# Missing rotational levels in a model of $^{12}\mathrm{C}^{32}\mathrm{S}_2$

## Problem

Model $^{12}\mathrm{C}^{32}\mathrm{S}_2$ as a linear, symmetric S–C–S rotor in a $^1\Sigma_g^+$ ground state. The two sulfur nuclei are identical, with spin $I=0$ and mass $m$ = 31.972 amu. The C–S distance has the assumed value $d$ = 1.55 Å, so all numerical results belong to the model.

(a) Find the allowed levels in the smallest basis that yields a Raman line spacing.

(b) Find the rotational Raman lines.

(c) Find the infrared lines of the antisymmetric stretch.

(d) Evaluate the line positions, and the Raman intensity ratio at $T$ = 300 K.

(e) Compare with the general rule for $\Sigma$ and $\Pi$ states.

## Premises and conventions

The rotor is rigid. Vibrations are harmonic and separate from rotation, with the same rotational constant in each vibrational state. Infrared transitions are electric-dipole transitions. Raman scattering is nonresonant and governed by a polarizability with nonzero anisotropy $\Delta\alpha=\alpha_\parallel-\alpha_\perp$. Incident and detected light are polarized along the laboratory $z$ axis.

The unit vector $\mathbf n$ points from one sulfur nucleus to the other, and $x=n_z=\cos\theta$. The carbon nucleus lies at the centre of mass, so the moment of inertia is $2md^2$. In wavenumbers the levels are

$$\frac{E_J}{hc}=BJ(J+1),\qquad B=\frac{h}{16\pi^2c\,md^2}.$$

## Solution

### (a) Five basis functions

The operator $X$ that exchanges the sulfur nuclei sends $\mathbf n\to-\mathbf n$ and leaves the laboratory coordinates of all other particles unchanged. Spin-zero nuclei are bosons, and a pair of them has a single spin function, which is symmetric. The symmetrization postulate therefore requires $X\psi=\psi$ of the rovibronic (rotational, vibrational and electronic) function.

The energy does not depend on the projection $M$ of the angular momentum on $z$, and light polarized along $z$ conserves $M$. For line positions we take $M=0$ and the normalized Legendre polynomials

$$\phi_J(x)=\sqrt{\frac{2J+1}{2}}\,P_J(x),\qquad J=0,1,2,3,4.$$

Since $P_J(-x)=(-1)^JP_J(x)$, and the internal (vibrational and electronic) ground-state function is unchanged by $X$,

$$\frac{H}{hcB}=\mathrm{diag}(0,2,6,12,20),\qquad X=\mathrm{diag}(1,-1,1,-1,1).$$

Both operators are diagonal in the complete Legendre basis, so the truncation changes no eigenvalue. The projector on allowed states is

$$\tfrac12(1+X)=\mathrm{diag}(1,0,1,0,1).$$

It annihilates $\phi_1$ and $\phi_3$. **The allowed levels are $J=0,2,4$, at $0$, $6B$ and $20B$.** The levels $J=1$ and $3$ have no state that could be populated, at any temperature.

A spacing needs two lines, and two lines need at least three levels. The basis therefore cannot end below $J=4$.

### (b) Raman lines

With the mean polarizability $\bar\alpha$, the laboratory component is

$$\alpha_{zz}=\bar\alpha+\tfrac23\Delta\alpha\,P_2(x),\qquad P_2(x)=\tfrac12(3x^2-1).$$

The spherical harmonics obey the recurrence

$$x\,Y_{JM}=a_{JM}Y_{J+1,M}+a_{J-1,M}Y_{J-1,M},\qquad a_{JM}=\sqrt{\frac{(J+1)^2-M^2}{(2J+1)(2J+3)}},$$

where the second term is absent for $J=|M|$. Applying it twice, before truncating, gives the elements $Q_{J'J}=\langle\phi_{J'}|P_2|\phi_J\rangle$:

$$Q_{J+2,J}=\tfrac32a_{J0}\,a_{J+1,0},\qquad Q_{JJ}=\frac{J(J+1)}{(2J-1)(2J+3)}.$$

In the five-function basis,

$$Q=\begin{pmatrix}0&0&\frac{1}{\sqrt5}&0&0\\ 0&\frac25&0&\frac{9}{5\sqrt{21}}&0\\ \frac{1}{\sqrt5}&0&\frac27&0&\frac{6}{7\sqrt5}\\ 0&\frac{9}{5\sqrt{21}}&0&\frac{4}{15}&0\\ 0&0&\frac{6}{7\sqrt5}&0&\frac{20}{77}\end{pmatrix}.$$

This matrix commutes with $X$, so scattering keeps an allowed state within the allowed set. The diagonal elements give unshifted light. The off-diagonal elements give Stokes shifts $6B$ for $0\to2$, $10B$ for $1\to3$ and $14B$ for $2\to4$.

The line $1\to3$ has a nonzero matrix element, but both of its levels are missing. **The lines at $6B$ and $14B$ remain, with spacing $8B$.** Distinguishable end nuclei would give all three lines, with spacing $4B$.

### (c) Infrared lines

Let $\mathbf u$ be the position of the carbon nucleus relative to the midpoint of the sulfur nuclei; $X$ leaves it unchanged. One quantum of the antisymmetric stretch ($\Sigma_u^+$) multiplies the ground-state function by a factor proportional to $\mathbf n\cdot\mathbf u$, which changes sign under $X$. In the upper state, therefore,

$$X=\mathrm{diag}(-1,1,-1,1,-1),$$

and the allowed levels are $J'=1,3$.

The dipole component of this mode is proportional to $(\mathbf n\cdot\mathbf u)\,x$. By the recurrence it connects $J$ with $J'=J+1$, giving the line R($J$), and with $J'=J-1$, giving P($J$). Measured from the band origin $\tilde\nu_0$, the model has P(4) at $-8B$, P(2) at $-4B$, R(0) at $2B$ and R(2) at $6B$.

**The spacing within each branch is $4B$.** The gap across the origin, from P(2) to R(0), is $6B$.

### (d) Numbers

The given mass and assumed distance yield $B$ = 0.1097 cm⁻¹.

| Line | Raman shift or offset from $\tilde\nu_0$ | Value (cm⁻¹) |
|---|---|---|
| Raman $0\to2$ | $6B$ | 0.658 |
| Raman $1\to3$ (missing) | $10B$ | 1.097 |
| Raman $2\to4$ | $14B$ | 1.536 |
| Infrared P(4) | $-8B$ | -0.878 |
| Infrared P(2) | $-4B$ | -0.439 |
| Infrared R(0) | $2B$ | 0.219 |
| Infrared R(2) | $6B$ | 0.658 |

The Raman spacing is 0.878 cm⁻¹ and the infrared spacing is 0.439 cm⁻¹.

Intensities need all $M$ sublevels. Summing the squared elements of $P_2$ gives the strength of the line $J\to J+2$:

$$S_J=\frac94\sum_{M=-J}^{J}a_{JM}^2\,a_{J+1,M}^2=\frac{3(J+1)(J+2)}{10(2J+3)}.$$

Thus $S_0=1/5$ and $S_2=18/35$. Let $W_J$ be the Stokes intensity divided by the fourth power of the scattered wavenumber. In thermal equilibrium $W_J\propto S_J\,e^{-E_J/k_BT}$ for allowed $J$, so

$$\frac{W_2}{W_0}=\frac{18}{7}\,e^{-6hcB/k_BT}.$$

At 300 K this ratio is **2.56**.

### (e) Comparison with the general rule

**$\Sigma$ states.** Write $\psi=\chi\,Y_{NM}(\mathbf n)$, where $\chi$ is the internal function and $N$ is the angular momentum without electron spin. Electron spin is unaffected by $X$, and $N=J$ in a singlet state.

A $\Sigma$ function $\chi$ is invariant under a joint rotation of $\mathbf n$ and the internal coordinates. Reversing $\mathbf n$ is therefore equivalent to rotating the internal coordinates by $\pi$ about an axis perpendicular to $\mathbf n$. That rotation is the product of the inversion and a reflection in a plane containing $\mathbf n$. Hence

$$X\psi=\eta\,(-1)^N\psi,$$

where $\eta$ is the inversion sign ($+1$ for $g$, $-1$ for $u$) times the reflection sign ($\pm1$ for $\Sigma^\pm$). The table gives the result with a sample factor of each symmetry; $\mathbf r_1$ and $\mathbf r_2$ are electron positions measured from the midpoint.

| State | Sample factor in $\chi$ | $\eta$ | Allowed $N$ |
|---|---|---|---|
| $\Sigma_g^+$ | $1$ | $+1$ | even |
| $\Sigma_u^+$ | $\mathbf n\cdot\mathbf u$ | $-1$ | odd |
| $\Sigma_g^-$ | $\mathbf n\cdot(\mathbf r_1\times\mathbf r_2)$ | $-1$ | odd |
| $\Sigma_u^-$ | $(\mathbf n\cdot\mathbf u)\,\mathbf n\cdot(\mathbf r_1\times\mathbf r_2)$ | $+1$ | even |

The first two rows reproduce (a) and (c).

**Singlet $\Pi$ states.** For each $J\ge1$ and each $M$ there are two states, with projections $l=\pm1$ of the angular momentum on $\mathbf n$. The exchange conserves $J$ and $M$ but reverses $\mathbf n$, so it interchanges these states. Its $2\times2$ matrix has zero trace and satisfies $X^2=1$, so its eigenvalues are $+1$ and $-1$. **One component of each $l$-doublet exists.**

For one bending quantum ($\Pi_u$), the $M=0$ components are proportional to

$$\psi_J^{(1)}=P_J'(x)\,[u_z-x\,(\mathbf n\cdot\mathbf u)],\qquad \psi_J^{(2)}=P_J'(x)\,(\mathbf n\times\mathbf u)_z .$$

They result from applying $\mathbf u\cdot\nabla_{\mathbf n}$ and $(\mathbf n\times\mathbf u)\cdot\nabla_{\mathbf n}$ to $P_J(n_z)$, with $\nabla_{\mathbf n}$ the gradient on the unit sphere. These operators are rotational scalars, so they preserve $J$. They are linear in the part of $\mathbf u$ perpendicular to $\mathbf n$, so $|l|=1$. The exchange signs are $(-1)^{J+1}$ and $(-1)^J$: the first component exists for odd $J$ and the second for even $J$.

**Spacings.** For the untruncated rotor the Stokes shifts and the lines of the parallel band are

$$\Delta\tilde\nu=B(4J+6),\qquad \tilde\nu_R=\tilde\nu_0+2B(J+1),\qquad \tilde\nu_P=\tilde\nu_0-2BJ.$$

With $J$ advancing in steps of 2, the spacings are $8B$ in the Raman spectrum and $4B$ in each infrared branch, as in the five-function model.

The ratio of the first Raman shift to the spacing is independent of $B$ and identifies which levels exist:

| Levels present | First shift | Spacing | Ratio |
|---|---|---|---|
| all $J$ | $6B$ | $4B$ | $3/2$ |
| even $J$ | $6B$ | $8B$ | $3/4$ |
| odd $J$ | $10B$ | $8B$ | $5/4$ |

Reading the model's Raman spacing as $4B$ would double the rotational constant and give a bond length $d/\sqrt2$ = 1.10 Å. It would also put the first line at 1.317 cm⁻¹ instead of 0.658 cm⁻¹. The model's ratio of $3/4$ excludes that reading and shows that the odd levels are missing.

How does the loss of the odd levels show in the Raman spectrum? The plot gives the Stokes lines of the five-function model for $B$ = 0.1097 cm⁻¹ and $T$ = 300 K, each drawn as a Gaussian of height $W_J/W_0$ with a width chosen only for display. The allowed lines at $6B$ and $14B$ lie 0.878 cm⁻¹ apart; the line $1\to3$, which distinguishable end nuclei would add, falls midway between them and would halve the spacing.

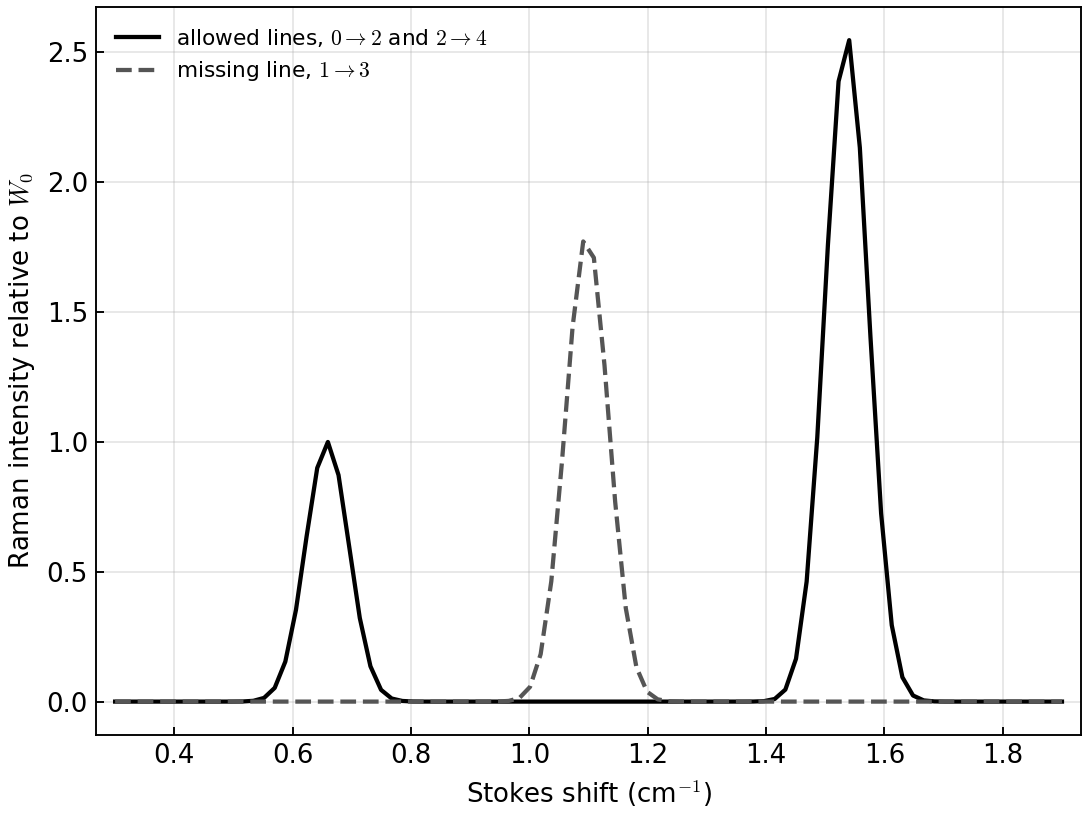

